\section*{The electron impact operator for hydrogenic lines}

Passing electrons interrupt the oscillation of an atomic dipole and so broaden its spectral line. We derive the operator $\Phi$ that gives the decay rate of the dipole. At each question, write down your prediction before reading on.

\subsection*{Premises and conventions}

We use SI units. The electron has mass $m$ and charge $-e$, the Bohr radius is $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$, and a hat marks a unit vector.

\begin{enumerate}
\item The radiator is a nonrelativistic, spinless one-electron atom with a fixed nucleus of charge $Ze$, so the $n^2$ states of shell $n$ are degenerate. The line joins an upper shell $n$, whose states are equally populated, to a lower shell $n'$. Primes mark lower-shell quantities.
\item The perturbers are independent classical electrons, moving on straight paths for every $Z$, with density $n_e$ and a Maxwell distribution at temperature $T$. Ion fields, radiator motion and radiative decay are left out.
\item The interaction is expanded to dipole order, and collisional transitions between shells are left out. If $\mathbf x$ is the position of the bound electron and $P$ projects on the upper shell, the operators that enter are $\mathbf r=P\mathbf xP$ and $\mathbf r'=P'\mathbf xP'$.
\item Collisions are independent, instantaneous events (the impact approximation). Their duration must therefore be short compared with the decay time of the dipole and with the inverse detuning from line centre.
\item Each collision is treated to second order in the coupling. Impact parameters $\rho$ are kept between two speed-independent cutoffs, $\rho_{\min}<\rho_{\max}$.
\end{enumerate}

\subsection*{Step 1: from collisions to a line shape}

The plasma is isotropic, so one component of the transition dipole suffices; we take $X=Px_zP'$. In the interaction picture a collision acts on the two shells through unitary operators $S$ and $S'$, and turns $X$ into $SXS'^\dagger$.

\paragraph{Predict.} If collisions of a given kind occur at the rate $d\nu$, what equation does the averaged dipole obey?

\medskip
In a time $dt$ such a collision occurs with probability $d\nu\,dt$, independently of earlier ones, and changes $X$ by $SXS'^\dagger-X$. Adding all kinds gives
\begin{equation}
\frac{dX}{dt}=-\Phi X,\qquad \Phi X=\int d\nu\,\bigl(X-SXS'^\dagger\bigr).
\label{eq:def}
\end{equation}
With the scalar product $(X,Y)=\operatorname{Tr}X^\dagger Y$, the Wiener--Khinchin theorem gives the normalised profile at angular detuning $\Delta\omega$ as the transform of the dipole correlation:
\begin{equation}
I(\Delta\omega)=\frac1\pi\operatorname{Re}\int_0^\infty e^{i\Delta\omega t}\,\frac{(X,e^{-\Phi t}X)}{(X,X)}\,dt .
\end{equation}
If $\Phi X=wX$ with $w>0$, the correlation is $e^{-wt}$ and
\begin{equation}
I(\Delta\omega)=\frac{w/\pi}{\Delta\omega^2+w^2}.
\label{eq:lorentz}
\end{equation}
Thus $w$ is the half width at half maximum in angular frequency.

\subsection*{Step 2: one collision}

Let the perturber be at $\mathbf R(t)=\boldsymbol\rho+\mathbf vt$, with $\boldsymbol\rho\perp\mathbf v$. Its interaction with the atom is $(e^2/4\pi\varepsilon_0)(1/|\mathbf R-\mathbf x|-Z/R)$. The monopole term of the expansion in $\mathbf x$ gives both shells the same phase, which cancels from $SXS'^\dagger$. Since $e^2/4\pi\varepsilon_0=\hbar^2/(ma_0)$, the dipole term in the upper shell is
\begin{equation}
V(t)=\frac{\hbar^2}{ma_0}\,\mathbf r\cdot\mathbf F(t),\qquad \mathbf F=\frac{\mathbf R}{R^3}.
\end{equation}
The shell is degenerate, so $\mathbf r$ acquires no time dependence in the interaction picture.

\paragraph{Predict.} In which direction does the time integral of $\mathbf F$ point, and how does it depend on $\rho$ and $v$?

\medskip
The component along $\mathbf v$ is odd in $t$ and integrates to zero. For the other component, the substitution $vt=\rho\tan\theta$ gives
\begin{equation}
\int_{-\infty}^{\infty}\frac{\rho\,dt}{(\rho^2+v^2t^2)^{3/2}}=\frac1{\rho v}\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta=\frac2{\rho v}.
\end{equation}
The collision is therefore described by the dimensionless operator
\begin{equation}
\eta=\frac1\hbar\int_{-\infty}^\infty V\,dt=\frac{2\hbar}{m\rho v}\,\frac{\hat{\boldsymbol\rho}\cdot\mathbf r}{a_0}.
\label{eq:eta}
\end{equation}
In the Dyson series, split the time-ordered product $V(t_1)V(t_2)$ into half its anticommutator and half its commutator. The anticommutator is symmetric in the two times and supplies $\eta^2/2$, so to second order
\begin{equation}
S=1-i\eta-\frac{\eta^2}{2}-\frac1{2\hbar^2}\int_{-\infty}^{\infty}dt_1\int_{-\infty}^{t_1}dt_2\,[V(t_1),V(t_2)].
\label{eq:dyson}
\end{equation}

\subsection*{Step 3: the average over orientations}

\paragraph{Predict.} The projected components $r_i$ need not commute. Which terms of \eqref{eq:dyson} survive an average over all orientations of the path?

\medskip
The mean of a uniformly rotated vector vanishes, which removes the term linear in $\eta$. For two vectors rotated together,
\begin{equation}
\langle F_i(t_1)F_j(t_2)\rangle=\tfrac13\delta_{ij}\,\mathbf F(t_1)\cdot\mathbf F(t_2).
\end{equation}
The averaged commutator is then proportional to $\sum_i[r_i,r_i]=0$. The same holds for $S'$. In the product $SXS'^\dagger$ the two first-order factors also combine into $(-i\eta)X(i\eta')=\eta X\eta'$. Using \eqref{eq:eta} and $\langle\hat\rho_i\hat\rho_j\rangle=\delta_{ij}/3$, we obtain
\begin{equation}
X-\langle SXS'^\dagger\rangle=\tfrac12\langle\eta^2X-2\eta X\eta'+X\eta'^2\rangle=\frac23\left(\frac{\hbar}{m\rho v}\right)^2KX,
\label{eq:loss}
\end{equation}
where
\begin{equation}
a_0^2\,KX=(\mathbf r\cdot\mathbf r)X+X(\mathbf r'\cdot\mathbf r')-2\sum_i r_iXr_i'.
\label{eq:K}
\end{equation}
The last term is the interference between the shells. We can write $K=\sum_iD_i^2$ with $D_iX=(r_iX-Xr_i')/a_0$. Each $D_i$ is Hermitian in our scalar product, so $K$ is Hermitian and has no negative eigenvalue. In this order the collisions damp the dipole without shifting its frequency.

\subsection*{Step 4: the sum over collisions}

Electrons with speeds in $dv$ cross a ring of radius $\rho$ and width $d\rho$ at the rate
\begin{equation}
d\nu=n_e\,v f(v)\,dv\;2\pi\rho\,d\rho,\qquad f(v)=4\pi v^2\left(\frac{m}{2\pi k_BT}\right)^{3/2}e^{-mv^2/2k_BT}.
\end{equation}

\paragraph{Predict.} Faster electrons arrive more often. At fixed cutoffs, does heating the plasma broaden the line or narrow it?

\medskip
It narrows the line: the flux grows as $v$, but the loss \eqref{eq:loss} falls as $v^{-2}$. The two integrals that remain are
\begin{equation}
\frac1{\bar v}\equiv\int_0^\infty\frac{f(v)}{v}\,dv=\sqrt{\frac{2m}{\pi k_BT}},\qquad
\Lambda\equiv\int_{\rho_{\min}}^{\rho_{\max}}\frac{d\rho}{\rho}=\ln\frac{\rho_{\max}}{\rho_{\min}}.
\end{equation}
Inserting them in \eqref{eq:def} gives the impact operator of the line,
\begin{equation}
\Phi=\Gamma K,\qquad \Gamma=\frac{4\pi}{3}\,n_e\left(\frac\hbar m\right)^2\frac{\Lambda}{\bar v}.
\label{eq:Phi}
\end{equation}
If the lower shell is unperturbed, $\mathbf r'=0$, this reduces to the operator of a single shell:
\begin{equation}
\boxed{\;\Phi=\frac{4\pi}{3}\,n_e\left(\frac\hbar m\right)^2\sqrt{\frac{2m}{\pi k_BT}}\;\frac{\mathbf r\cdot\mathbf r}{a_0^2}\,\ln\frac{\rho_{\max}}{\rho_{\min}}\;}
\label{eq:shell}
\end{equation}

\subsection*{Step 5: the in-shell value of $\mathbf r\cdot\mathbf r$}

\paragraph{Predict.} Is $\mathbf r\cdot\mathbf r$ the mean square radius of the state?

\medskip
It is not. In $\mathbf r\cdot\mathbf r=\sum_iPx_iPx_iP$ the middle projector restricts the intermediate states to the same shell, and the dipole selection rule restricts them to $l\pm1$. We therefore need the radial integral between neighbouring $l$. With $x=|\mathbf x|$, $\xi=2Zx/(na_0)$, $j=n-l-1$ and $\alpha=2l+1$, the radial functions, chosen positive near the origin, are
\begin{equation}
R_{nl}=\left(\frac{2Z}{na_0}\right)^{3/2}\frac{\xi^le^{-\xi/2}L_j^\alpha(\xi)}{\sqrt{2nh_j}},\qquad h_j=\frac{(j+\alpha)!}{j!}.
\label{eq:radial}
\end{equation}
The Laguerre polynomials $L_j^\alpha$ are orthogonal with weight $\xi^\alpha e^{-\xi}$ and have squared norm $h_j$. The function $R_{n,l-1}$ contains $L_{j+1}^{\alpha-2}$, whose squared norm is $h_j/(n^2-l^2)$. The Laguerre recurrences, with $L_{-1}^\alpha=0$, read
\begin{equation}
\begin{aligned}
L_{j+1}^{\alpha-2}&=L_{j+1}^\alpha-2L_j^\alpha+L_{j-1}^\alpha,\\
\xi L_j^\alpha&=-(j+1)L_{j+1}^\alpha+2nL_j^\alpha-(j+\alpha)L_{j-1}^\alpha .
\end{aligned}
\end{equation}
Multiply them, and use orthogonality and $2j+\alpha+1=2n$:
\begin{equation}
\int_0^\infty\xi^{\alpha+1}e^{-\xi}L_j^\alpha L_{j+1}^{\alpha-2}\,d\xi=-\bigl[(j+\alpha+1)+4n+j\bigr]h_j=-6nh_j .
\end{equation}
Restoring the normalisation gives
\begin{equation}
Q_{nl}\equiv\int_0^\infty R_{nl}R_{n,l-1}\,x^3dx=-\frac32\,n\sqrt{n^2-l^2}\;\frac{a_0}{Z}.
\label{eq:Q}
\end{equation}
By the addition theorem for spherical harmonics, the squared matrix elements of $\hat{\mathbf x}$, summed over components and final substates, are $(l+1)/(2l+1)$ for $l\to l+1$ and $l/(2l+1)$ for $l\to l-1$. As a scalar, $\mathbf r\cdot\mathbf r$ is diagonal in the angular momentum states of the shell. With $(l+1)^3+l^3=(2l+1)(l^2+l+1)$, its eigenvalues are
\begin{equation}
\mathbf r\cdot\mathbf r=\frac{(l+1)Q_{n,l+1}^2+l\,Q_{nl}^2}{2l+1}=\frac94\,n^2(n^2-l^2-l-1)\frac{a_0^2}{Z^2}.
\label{eq:rr}
\end{equation}

\paragraph{Predict.} Does every state have a damping rate that grows as $n^4$?

\medskip
At fixed $l$ the eigenvalue grows as $n^4$ for large $n$, and so does the shell average with weights $(2l+1)/n^2$, which is $\frac98n^2(n^2-1)a_0^2/Z^2$. For $l=n-1$, however, the eigenvalue is $\frac94n^2(n-1)a_0^2/Z^2$ and grows as $n^3$.

For a Lyman line, parity gives $\mathbf r'=0$ in the $1s$ state, and $X$ is proportional to $|np_z\rangle\langle1s|$. Equations \eqref{eq:shell} and \eqref{eq:rr} then give a Lorentzian with
\begin{equation}
w=\frac{9n^2(n^2-3)}{4Z^2}\,\Gamma ,
\end{equation}
which for large $n$ scales as $n_e\,n^4\,T^{-1/2}Z^{-2}\Lambda$.

\subsection*{Step 6: the cutoffs}

The integral $\Lambda$ diverges logarithmically at both ends, so the cutoffs are part of the model. We represent screening by ending the integral at the electron Debye length. For a line with $KX=\kappa X$, we begin it where the second-order loss \eqref{eq:loss} equals $X$ itself at the speed $\bar v$:
\begin{equation}
\rho_{\max}=\sqrt{\frac{\varepsilon_0k_BT}{n_ee^2}},\qquad \rho_{\min}=\sqrt{\frac{2\kappa}{3}}\,\frac{\hbar}{m\bar v}.
\label{eq:cut}
\end{equation}
The half width is then $w=\kappa\Gamma=2\pi n_e\rho_{\min}^2\bar v\Lambda$.

\paragraph{Predict.} Under premises 1 to 4, can the omitted collisions with $\rho<\rho_{\min}$ contribute without limit?

\medskip
They cannot, because unitarity bounds the norm of $X-SXS'^\dagger$ by twice that of $X$. These collisions occur at the rate $\pi n_e\rho_{\min}^2\langle v\rangle$, and the Maxwell mean speed is $\langle v\rangle=4\bar v/\pi$. Their contribution to $\Phi$ thus has a norm of at most $4w/(\pi\Lambda)$.

\subsection*{Step 7: both shells of H$\alpha$}

Take $Z=1$, $n=3$ and $n'=2$, with real $p$ orbitals of angular part $\sqrt{3/4\pi}\,\hat x_i$. Let $|3d_i\rangle$ have the radial function $R_{32}$ and, as angular part, the $l=2$ part of $\sqrt{3/4\pi}\,\hat x_i\hat x_z$. By the angular weights of Step 5, the squared norms of these three states add up to $2/3$. The operators
\begin{equation}
X_1=|3s\rangle\langle2p_z|,\quad X_2=|3p_z\rangle\langle2s|,\quad X_3=\sqrt{\tfrac32}\sum_i|3d_i\rangle\langle2p_i|
\end{equation}
are therefore orthonormal. They span the $z$ components of polar vectors between the two shells. Since $K$ commutes with rotations and inversion, it maps this space into itself.

\paragraph{Predict.} Which of the three operators does the interference term connect, and does it raise or lower the decay rate?

\medskip
It changes $l$ by one in each shell, so it connects $X_2$ with $X_1$ and $X_3$ and has no diagonal elements. From $r_i|3p_z\rangle=\delta_{iz}Q_{31}|3s\rangle/\sqrt3+Q_{32}|3d_i\rangle$ and $\langle2s|r_i'=Q_{21}\langle2p_i|/\sqrt3$ we find
\begin{equation}
\sum_ir_iX_2r_i'=\frac{Q_{21}}{3}\bigl(Q_{31}X_1+\sqrt2\,Q_{32}X_3\bigr).
\end{equation}
In \eqref{eq:K}, the off-diagonal elements now follow from \eqref{eq:Q} and Hermiticity, and the diagonal ones from \eqref{eq:rr}:
\begin{equation}
K=\frac92\begin{pmatrix}
38 & -4\sqrt6 & 0\\
-4\sqrt6 & 33 & -2\sqrt{30}\\
0 & -2\sqrt{30} & 11
\end{pmatrix}.
\end{equation}
The dipole itself is $X=(b_1X_1+b_2X_2+b_3X_3)/\sqrt3$, where $b_1$, $b_2$ and $b_3$ are the integrals of $R_{30}R_{21}$, $R_{31}R_{20}$ and $\sqrt2R_{32}R_{21}$ with weight $x^3$. By \eqref{eq:radial}, each integrand is a polynomial times $e^{-5x/6a_0}$. Integrating term by term gives
\begin{equation}
(b_1,b_2,b_3)=(0.938,\ 3.06,\ 6.71)\,a_0\;\propto\;\bigl(3,\ 4\sqrt6,\ 48/\sqrt5\bigr).
\end{equation}
Multiply this vector by $K$: each of the three rows returns the same multiple, so
\begin{equation}
KX=\kappa X,\qquad \kappa=27.
\end{equation}
The H$\alpha$ profile of the model is thus the single Lorentzian \eqref{eq:lorentz}. Without the interference term, the initial decay rate $(X,\Phi X)/(X,X)$ would be $68.2\,\Gamma$, so interference lowers it.

\subsection*{Illustration: H$\alpha$ in a laser spark in humid air}

We model the spark as a uniform, optically thin plasma containing hydrogen atoms from the water vapour. Its assumed parameters are $n_e=10^{17}\ \mathrm{cm^{-3}}$ and $T=15000\ \mathrm K$. Then $\bar v=5.98 \times 10^{5}\ \mathrm{m\,s^{-1}}$, and \eqref{eq:cut} gives
\begin{equation}
\rho_{\min}=0.822\ \mathrm{nm},\qquad \rho_{\max}=26.7\ \mathrm{nm},\qquad \Lambda=3.48.
\end{equation}
From \eqref{eq:Phi},
\begin{equation}
\Gamma=3.27 \times 10^{10}\ \mathrm{s^{-1}},\qquad w=\kappa\Gamma=8.83 \times 10^{11}\ \mathrm{s^{-1}}.
\end{equation}
The retained paths pass outside the Bohr orbit of the upper shell, whose radius is $9a_0=0.476\ \mathrm{nm}$. The collision time $\rho_{\max}/\bar v$ is the fraction $0.039$ of the decay time $1/w$, as premise 4 requires for detunings of the order of $w$. The bound of Step 6 on the omitted close collisions is $0.37\,w$.

The Bohr energies give $\hbar\omega_0=\frac5{72}\hbar^2/(ma_0^2)$, so the line lies at $\lambda_0=2\pi c/\omega_0=656\ \mathrm{nm}$. To first order in $w/\omega_0$, the full width $2w$ corresponds to
\begin{equation}
\Delta\lambda=\frac{\lambda_0^2\,w}{\pi c}=0.404\ \mathrm{nm}.
\end{equation}
This is the electron-impact full width at half maximum of the model spark.

\paragraph{Predict.} Does doubling $n_e$ at fixed $T$ double this width?

\medskip
The prefactor doubles, but $\rho_{\max}$ shrinks by $\sqrt2$ and $\Lambda$ falls by $\frac12\ln2$. The width therefore grows by the smaller factor $2-(\ln2)/\Lambda=1.80$.

The full width $\Delta\lambda$ of H$\alpha$ is plotted against $n_e$ at $T=15000\ \mathrm K$ and at twice that temperature, with the cutoffs \eqref{eq:cut} evaluated at each point. Holding $\Lambda$ at the spark's value of 3.48 would give the straight line; at densities above the spark's, the width at the same temperature falls increasingly below it as the Debye length shrinks. The hotter plasma gives the narrower line throughout this range, although the growth of $\Lambda$ with $T$ offsets part of the factor $T^{-1/2}$.

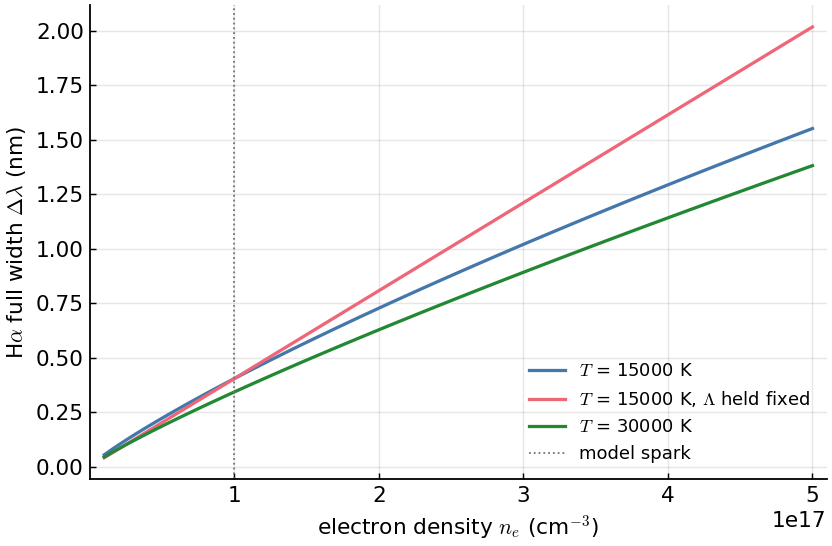

